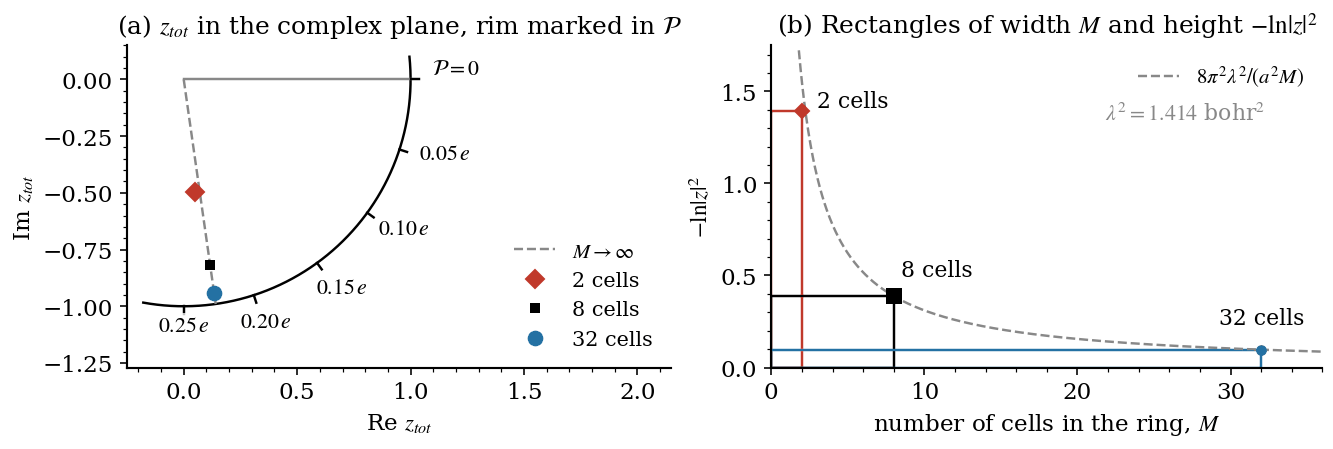

**Rim, (a).** For a model two-ion chain in restricted Hartree–Fock theory, $z_{tot}$ is the expectation value of $e^{2\pi iX/L}$ ($X$: summed electron positions) times the matching ionic phase. The ring length is $L=Ma$, with $a=6$ bohr. The clockwise angle from the grey horizontal line gives the polarization $\mathcal P$; a full turn is one $e$, so $\mathcal P$ is fixed only modulo $e$.

**Black square, (a).** It is still well inside the rim, yet already on the dashed ray. Follow that ray outward to read $\mathcal P$. The phase is usable long before $|z_{tot}|$ nears 1.

**Blue circle, (a).** Lengthening the ring moves the marker outward, though the electrons are no more localized. Each electron's contribution to $-\ln|z|^2$ falls as $1/M^2$ while their number grows as $M$, leaving $1/M$ overall.

**Black rectangle, (b).** Its area, about $8\times0.39=3.1$, gives the squared localization length: $\lambda^2=a^2\,(\text{area})/8\pi^2\approx1.4$ bohr². The blue rectangle, four times as wide, has nearly the same area: $M$ has dropped out.

**Red corner, (b).** It falls short of the dashed curve. Multiply out its area and compare with 3.1: that shortfall is the fractional error in $\lambda^2$ from using only two cells.